# Developer window from ligand loss and solvent mismatch

In the lattice model set out below, a metal-oxo resist film whose solubility parameter rises with ligand loss mixes with its developer in all proportions over a single interval of ligand loss. The upper end of that interval is the demixing threshold $x^*$. The two ends of the interval determine for which developers an unexposed region is miscible while an exposed one has a miscibility gap. Whether a residue remains also depends on the bath.

## Premises

1. **Components.** Each region of the film is one component made of identical clusters. It is described by the fraction $x$ of ligands it has lost, with $0\le x\le 1$, and $x$ stays fixed during development. The developer is a single solvent.
2. **Volumes.** The solvent has molar volume $v$ and the clusters have molar volume $Nv$. The ratio $N\ge 1$ is independent of $x$, so clusters do not link into larger units. Volumes add on mixing, and $\phi$ denotes the volume fraction of clusters.
3. **Cohesion.** A solubility parameter is the square root of the cohesive energy per unit volume. The solvent has the value $\delta_s$. The film has $\delta_f=\delta_0+xg$, where $\delta_0$ belongs to the intact film and $g>0$ is a constant.
4. **Contacts.** Neighbours are distributed at random. The cohesive energy density of unlike contacts is the geometric mean of the two like values, $\delta_s\delta_f$.
5. **Entropy.** Mixing $n_s$ moles of solvent with $n_f$ moles of clusters gives the Flory–Huggins entropy $-R[n_s\ln(1-\phi)+n_f\ln\phi]$, where $R$ is the gas constant.
6. **Equilibrium.** Each region equilibrates separately with solvent at a fixed temperature $T$ and pressure. The pure film is amorphous, and one free-energy function describes all compositions.

These premises set the range of validity of every result below.

## Step 1: the free energy of mixing

With random contacts, solvent–solvent, solvent–cluster and cluster–cluster pairs have the weights $(1-\phi)^2$, $2\phi(1-\phi)$ and $\phi^2$. The energy per unit volume of the mixture is therefore

$$u=-\left[\delta_s^2(1-\phi)^2+2\delta_s\delta_f\,\phi(1-\phi)+\delta_f^2\phi^2\right].$$

Before mixing, the same material has $u_0=-[\delta_s^2(1-\phi)+\delta_f^2\phi]$. In the difference, both $\delta_s^2$ and $\delta_f^2$ acquire the coefficient $\phi(1-\phi)$, which completes a square:

$$u-u_0=\phi(1-\phi)(\delta_s-\delta_f)^2 .$$

Now take a volume $v$ of mixture. It holds $1-\phi$ moles of solvent and $\phi/N$ moles of clusters. Because volumes add, its Gibbs energy of mixing is $v(u-u_0)$ minus $T$ times the entropy of premise 5. Dividing by $RT$ gives the dimensionless free energy

$$f(\phi)=\frac{\phi}{N}\ln\phi+(1-\phi)\ln(1-\phi)+\chi\,\phi(1-\phi), \tag{1}$$

with the interaction parameter

$$\chi(x)=\frac{v\,(\delta_s-\delta_0-xg)^2}{RT}. \tag{2}$$

Ligand loss thus enters through $\chi$, which is a parabola in $x$ that vanishes where film and solvent match, at $x=(\delta_s-\delta_0)/g$.

## Step 2: the critical interaction parameter

Suppose a mixture splits into two phases. Its overall composition and its free energy are both volume-weighted averages over those phases, so the split state lies on the chord joining two points of the curve $f(\phi)$. Splitting lowers the free energy when the chord lies below the curve. This cannot happen if $f$ is convex everywhere, and it does happen around any point with $f''<0$, where primes denote derivatives with respect to $\phi$.

Differentiating (1) gives

$$f'=\frac{\ln\phi+1}{N}-\ln(1-\phi)-1+\chi(1-2\phi), \tag{3}$$

$$f''=\frac{1}{N\phi}+\frac{1}{1-\phi}-2\chi .$$

To find the smallest curvature, put $a=N^{-1/2}$ and use the identity

$$\frac{a^2}{\phi}+\frac{1}{1-\phi}=(1+a)^2+\frac{[a(1-\phi)-\phi]^2}{\phi(1-\phi)} .$$

It holds because both sides become $a^2(1-\phi)+\phi$ when multiplied by $\phi(1-\phi)$. The last term is non-negative and vanishes at $\phi=a/(1+a)$. The minimum of $f''$ is therefore $2(\chi_c-\chi)$, reached at $\phi_c$, where

$$\chi_c=\frac12\left(1+N^{-1/2}\right)^2,\qquad \phi_c=\frac{1}{1+\sqrt N}. \tag{4}$$

For $\chi\le\chi_c$ the curvature is positive except at one point at most, so film and solvent mix in all proportions. We call such a film *miscible*. For $\chi>\chi_c$ the curvature is negative around $\phi_c$, and mixtures of those compositions demix. We then say that the film has a *miscibility gap*.

## Step 3: the threshold in ligand loss

Define the critical mismatch

$$\Delta_c=\sqrt{\frac{RT\chi_c}{v}} .$$

By (2), the condition $\chi\le\chi_c$ is equivalent to

$$-\Delta_c\le\delta_0+xg-\delta_s\le\Delta_c . \tag{5}$$

Since $g>0$, dividing by $g$ preserves both inequalities. The film is miscible for $x_-\le x\le x^*$, where $x_-=(\delta_s-\delta_0-\Delta_c)/g$ and

$$\boxed{\,x^*=\frac{\delta_s-\delta_0+\sqrt{RT\chi_c/v}}{g}\,} \tag{6}$$

At $x^*$ the slope of (2) is $d\chi/dx=2vg\Delta_c/(RT)>0$. Further ligand loss therefore carries $\chi$ above $\chi_c$, and **demixing begins on the high-$x$ side at $x^*$**, starting at the composition $\phi_c$.

The physical range $0\le x\le1$ decides which crossings can be reached:

- If $x_-\le0\le x^*<1$, the intact film is miscible and ligand loss opens a gap at $x^*$.
- If $0<x_-<1$, the intact film has a gap and ligand loss closes it at $x_-$. The gap reopens at $x^*$ provided $x^*<1$.
- If $x^*\ge1$, no attainable ligand loss opens a gap on the high-$x$ side.
- If $x^*<0$ or $x_->1$, the film has a gap at every attainable $x$.

With the other parameters fixed, (6) gives $\partial x^*/\partial\delta_s=1/g$, so a developer with a higher solubility parameter requires more ligand loss. Larger clusters require less, because $\chi_c$ in (4) decreases with $N$.

## Step 4: the developer window

Let a nominally unexposed region have ligand loss $x_u$ and an exposed region have $x_e>x_u$. We define the *negative-tone window* as the set of $\delta_s$ for which the first region is miscible and the second has a gap.

By (5), the unexposed region is miscible when

$$\delta_0+gx_u-\Delta_c\le\delta_s\le\delta_0+gx_u+\Delta_c .$$

The exposed region has a gap when $\delta_s<\delta_0+gx_e-\Delta_c$ or when $\delta_s>\delta_0+gx_e+\Delta_c$. The second alternative contradicts the upper bound just found, because $gx_e>gx_u$. The window therefore runs between

$$\delta_{\rm lo}=\delta_0+gx_u-\Delta_c,\qquad \delta_{\rm hi}=\min\left(\delta_0+gx_e-\Delta_c,\;\delta_0+gx_u+\Delta_c\right). \tag{7}$$

Subtracting gives its width,

$$W=\min\left[g(x_e-x_u),\;2\Delta_c\right]. \tag{8}$$

The window widens in proportion to the difference in ligand loss until it includes every solvent in which the unexposed region is miscible.

## Step 5: when a residue remains in a finite bath

A film with a gap still dissolves completely if the overall cluster fraction of film plus bath lies below the dilute edge of that gap. The edges of the gap are therefore needed to decide whether a residue remains.

For $\chi>\chi_c$, the equation $f''=0$ is a quadratic in $\phi$ with two roots, so $f$ has one concave stretch between two convex ones. The lowest free energy then follows a common tangent, which touches the convex stretches at $\phi_1<\phi_c<\phi_2$. Mixtures between these compositions split into a dilute phase $\phi_1$ and a cluster-rich phase $\phi_2$.

The tangent has the same slope $f'$ and the same intercept $f-\phi f'$ at both points. From (1) and (3), the intercept is $\ln(1-\phi)+(1-1/N)\phi+\chi\phi^2$. The two conditions become

$$\frac1N\ln\frac{\phi_2}{\phi_1}+\ln\frac{1-\phi_1}{1-\phi_2}=2\chi(\phi_2-\phi_1), \tag{9}$$

$$\ln\frac{1-\phi_1}{1-\phi_2}=\left(1-\frac1N\right)(\phi_2-\phi_1)+\chi\left(\phi_2^2-\phi_1^2\right). \tag{10}$$

To see how the dilute edge moves, call the common slope $m$ and differentiate $m(\phi_2-\phi_1)=f(\phi_2)-f(\phi_1)$ with respect to $\chi$. The terms from the moving end points cancel because $f'=m$ at both. Since $\partial f/\partial\chi=\phi(1-\phi)$, what remains is $dm/d\chi=1-\phi_1-\phi_2$. Differentiating $f'(\phi_1)=m$ gives $f''(\phi_1)\,d\phi_1/d\chi+1-2\phi_1=dm/d\chi$, and hence

$$\frac{d\phi_1}{d\chi}=-\frac{\phi_2-\phi_1}{f''(\phi_1)}<0 .$$

The dilute edge thus falls steadily from $\phi_c$ as $\chi$ grows. A bath with overall cluster fraction $\bar\phi<\phi_c$ leaves a residue once $\chi$ exceeds the value $\chi_b>\chi_c$ at which $\phi_1=\bar\phi$. To find $\chi_b$, set $\phi_1=\bar\phi$, eliminate $\chi$ between (9) and (10), solve for $\phi_2>\phi_c$, and substitute back into (9).

Steps 3 and 4 then apply with $\Delta_b=\sqrt{RT\chi_b/v}$ in place of $\Delta_c$. On the high-$x$ side, a residue remains beyond

$$x_b=\frac{\delta_s-\delta_0+\Delta_b}{g}>x^* . \tag{11}$$

The threshold $x^*$ is therefore a lower bound on the ligand loss needed to leave a residue on that side.

## Numerical illustration: a model butyltin-oxo film in 2-heptanone

Here $x$ is the fraction of butyl groups lost. All five material parameters in the table are assumed round values, so the results describe the model and are not measured properties of either substance.

| Parameter | Assumed value |
|---|---|
| Solvent molar volume $v$ | 140 cm³/mol |
| Size ratio $N$ | 10 |
| Solvent parameter $\delta_s$ | 18 MPa$^{1/2}$ |
| Intact-film parameter $\delta_0$ | 17 MPa$^{1/2}$ |
| Shift at complete ligand loss $g$ | 12 MPa$^{1/2}$ |

The conditions are $T$ = 300 K, $x_u$ = 0.1, $x_e$ = 0.7 and $\bar\phi$ = 0.0001.

**Threshold.** Equation (4) gives $\chi_c$ = 0.866 and $\phi_c$ = 0.240. With $RT/v$ = 17.8 MPa, the critical mismatch is $\Delta_c$ = 3.93 MPa$^{1/2}$. The lower crossing, $x_-$ = −0.244, is negative, and (6) gives

**$x^*$ = 0.411.**

The intact model film is therefore miscible, and its gap opens after 41.1 % of the butyl groups are lost.

**Window.** Equation (2) gives $\chi$ = 0.0022 in the unexposed region and $\chi$ = 3.07 in the exposed region, on opposite sides of $\chi_c$. By (7), the window runs from 14.3 to 21.5 MPa$^{1/2}$ and contains the assumed $\delta_s$. Its width, $W$ = 7.2 MPa$^{1/2}$, is set by the first entry in (8).

**Residue.** For the stated bath, (9) and (10) give $\phi_2$ = 0.882 and $\chi_b$ = 1.73, so (11) gives $x_b$ = 0.546. A region with ligand loss between 0.411 and 0.546 has a miscibility gap but still dissolves completely in this bath. Since $x_u<x^*$ and $x_e>x_b$, the unexposed region of the model film dissolves at equilibrium, while the exposed region leaves a cluster-rich phase.

The solvent parameter $\delta_s$ at the limits of miscibility, $\delta_f\pm\Delta_c$, and at the onset of a residue, $\delta_f\pm\Delta_b$, is plotted against ligand loss for the model film at $T$ = 300 K and $\bar\phi$ = 0.0001. The film is miscible between the two inner lines, has a gap but still dissolves in the strips on either side, and leaves a residue beyond the outer lines. The horizontal line at the assumed $\delta_s$ = 18 MPa$^{1/2}$ leaves the miscible band at $x^*$ = 0.411 and enters the residue region at $x_b$ = 0.546.

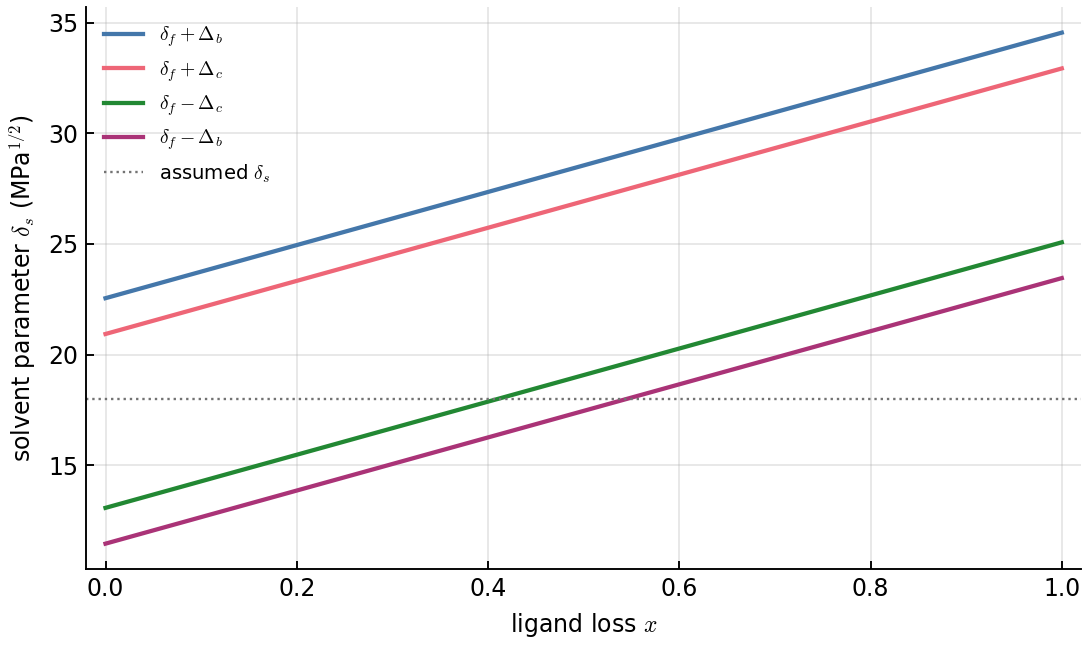

